Lecturer: Here is the problem. A closed nickel-refining vessel is held at T = 420 K and, by a piston, at a constant total pressure P = 20 bar. It is charged with n₀ = 100 mol of pure carbon monoxide and 2 kg of pure solid nickel, and a single reaction comes to equilibrium:

Ni(s) + 4 CO(g) ⇌ Ni(CO)₄(g).

The gases form an ideal mixture, the carbonyl forms no condensed phase, and the chemical potential of the solid is taken as independent of pressure. The standard pressure is p° = 1 bar. Use the assumed model values ΔH° = −160 kJ/mol and ΔS° = −410 J/(mol K), per mole of carbonyl formed and independent of temperature; the numerical results belong to this model. A nickel atom has a mass of 58.69 amu, and R = 8.314 J/(mol K). Find:

(a) the fraction x of the CO consumed;
(b) the partial pressures, the gas volume and the mass of nickel carried in the gas;
(c) the total pressure that would give x = 1/2 at the same temperature;
(d) the temperature at which x falls to x′ = 0.1 at the original pressure, and the mass of nickel deposited on heating to it.

Student: You are presuming that some solid is left. What if the nickel runs out?

Lecturer: Its molar mass is M = 58.69 g/mol. Consuming all the CO would take n₀M/4 = 1.47 kg, which is less than the charge, so solid remains at every x.

Student: Then the partial pressures are P(1 − x) for CO and Px/4 for the carbonyl.

Lecturer: Those add up to P(1 − 3x/4), but the piston keeps the sum at P. Count moles first, with index 1 for CO and index 2 for the carbonyl. The extent of reaction is ξ = n₀x/4, so

n₁ = n₀(1 − x),  n₂ = n₀x/4,  n₁ + n₂ = n₀(1 − 3x/4).

Each partial pressure is the mole fraction times P:

p₁ = P(1 − x)/(1 − 3x/4),  p₂ = P(x/4)/(1 − 3x/4).  (1)

At fixed T and P, equilibrium is the minimum of the Gibbs energy G. Each gas has the chemical potential μᵢ = μᵢ° + RT ln(pᵢ/p°), and the solid has μₛ = μₛ°. Therefore

dG/dξ = μ₂ − 4μ₁ − μₛ = ΔG° + RT ln[p₂(p°)³/p₁⁴],  (2)

where ΔG° = μ₂° − 4μ₁° − μₛ° = ΔH° − TΔS°. Setting the derivative to zero gives

p₂/p₁⁴ = Kₚ,  with Kₚ = K°/(p°)³ and K° = exp(−ΔG°/RT).  (3)

Student: An equilibrium constant is an exponential, so it should have no unit. Yours has one.

Lecturer: K° is the pure number. Kₚ has the standard pressure absorbed into it and has the dimension pressure⁻³, so KₚP³ is a pure number again. Now put (1) into (3). The ratio p₂/p₁⁴ contains P once above and four times below, and the factor 1 − 3x/4 four times above and once below. Hence

KₚP³ = (x/4)(1 − 3x/4)³/(1 − x)⁴ ≡ f(x).  (4)

Student: Clearing the denominator gives a quartic. How do I know which root to take, or that it is a minimum of G?

Lecturer: Differentiate the logarithm of f:

d ln f/dx = 1/x − 9/(4 − 3x) + 4/(1 − x) = 4/[x(1 − x)(4 − 3x)].  (5)

This is positive for 0 < x < 1. Since f is zero at x = 0 and grows without bound as x approaches 1, each positive KₚP³ has one root in that interval and no second one. Moreover, (2) can be written as dG/dξ = RT ln[f(x)/(KₚP³)], which is negative below the root and positive above it. The root is therefore the minimum.

Student: Then the numbers for (a). I get

ΔG° = −160 kJ/mol − (420 K)(−0.410 kJ/(mol K)) = 12.2 kJ/mol.

That is positive. Surely most of the CO stays unreacted.

Lecturer: ΔG° refers to each gas at p°, whereas (4) makes the conversion depend on KₚP³. With RT = 3.492 kJ/mol,

K° = exp(−3.494) = 0.03039,
Kₚ = 0.03039 bar⁻³,
KₚP³ = (0.03039 bar⁻³)(20 bar)³ = 243.1.

The cube of the pressure outweighs the small constant. To solve (4), take its fourth root and rearrange:

x = 1 − [(x/4)(1 − 3x/4)³/(KₚP³)]^(1/4).

Start with x = 1 on the right and feed each result back in. The first three values are 0.9367, 0.9290 and 0.9282, and the root is

x = 0.9280.

So 92.8 percent of the CO is consumed.

Student: Did my partial pressures make that much difference?

Lecturer: They describe a rigid vessel filled to the initial pressure P, where each partial pressure is proportional to the amount of that gas. Putting them into (3) gives KₚP³ = (x/4)/(1 − x)⁴, with the root x = 0.829. The pressure in that vessel falls to P(1 − 3x/4) = 7.56 bar, and the conversion is lower than under the piston.

Student: For (b), then, I use the piston's value of x in (1):

p₁ = 4.734 bar,  p₂ = 15.27 bar.

They sum to 20 bar, and p₂/p₁⁴ returns 0.0304 bar⁻³. But the carbonyl is 76.3 percent of the gas, which is less than the conversion. Is something missing?

Lecturer: Four consumed CO molecules make one carbonyl molecule, while each unreacted CO still counts as one. The mole fraction of the carbonyl is thus x/(4 − 3x), which is below x for 0 < x < 1. The same count fixes the volume. Initially V₀ = n₀RT/P = 0.175 m³, and at equilibrium

V = V₀(1 − 3x/4) = 0.0531 m³.

Each carbonyl molecule holds one nickel atom, so the gas carries n₂ = 23.2 mol of nickel, with the mass

m = n₀xM/4 = 1.36 kg.

Student: I still object to the solid. The piston presses on the nickel too, and you left its chemical potential at the standard value.

Lecturer: We can relax that premise and calculate the change. Give the solid an assumed constant molar volume v = 6.6 cm³/mol. At fixed temperature dμₛ = v dP, so μₛ = μₛ° + v(P − p°). This subtracts v(P − p°) from the right side of (2) and multiplies the left side of (4) by

exp[v(P − p°)/RT] = 1.0036.

Solving again raises x by 7.3 × 10⁻⁵, less than a thousandth of its value. We return to the original premise for the remaining parts.

Student: For (c) I would rather not solve a quartic at one trial pressure after another.

Lecturer: With x given, (4) is explicit in P. Here f(1/2) = (1/8)(5/8)³/(1/16) = 125/256, so

P = [125/(256 Kₚ)]^(1/3) = 2.52 bar.

For the direction of any change, write (5) as d ln f/dx = 1/w, with w = x(1 − x)(4 − 3x)/4, which is positive. From (3), ln K° = −ΔH°/RT + ΔS°/R, so d ln Kₚ/dT = ΔH°/(RT²). Differentiating the logarithm of (4) then gives

(∂x/∂ ln P) at fixed T = 3w,
(∂x/∂T) at fixed P = wΔH°/(RT²).

At the state found in (a) these are 0.0609 and −0.00221 K⁻¹. Compression raises the conversion, and heating lowers it because ΔH° is negative.

Student: So far we have put nickel into the gas. Refining has to get it back out, and you want to do that without releasing the pressure?

Lecturer: That is (d). At x′ = 0.1, equation (4) requires f(x′) = 0.03016. At 20 bar the standard constant must therefore fall to

K°′ = f(x′)(p°/P)³ = 3.77 × 10⁻⁶.

Solving ln K°′ = −ΔH°/(RT′) + ΔS°/R for the temperature gives

T′ = ΔH°/(ΔS° − R ln K°′).

With R ln K°′ = −103.8 J/(mol K), this is

T′ = (−160 kJ/mol)/(−0.3062 kJ/(mol K)) = 523 K.

The nickel deposited is the difference between the amounts held by the gas in the two states:

Δm = n₀(x − x′)M/4 = 1.21 kg.

Heating the model system from 420 K to 523 K at 20 bar thus returns 89.2 percent of the gas-borne nickel to the solid.

The heating step in (d) can be followed on a plot of the root x of (4) against temperature at fixed total pressure. At 20 bar the conversion falls from 0.928 at 420 K to x′ = 0.1 at T′ = 523 K. At the pressure found in (c), 2.52 bar, the fall comes at lower temperatures, and the curve already passes through x = 1/2 at 420 K.

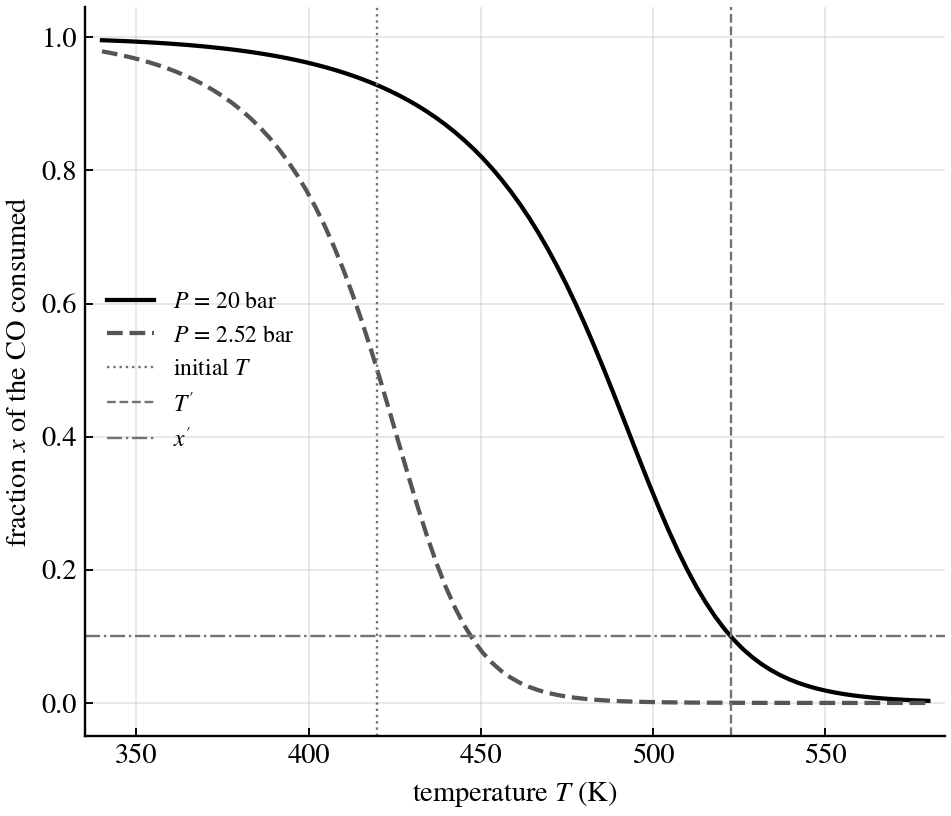

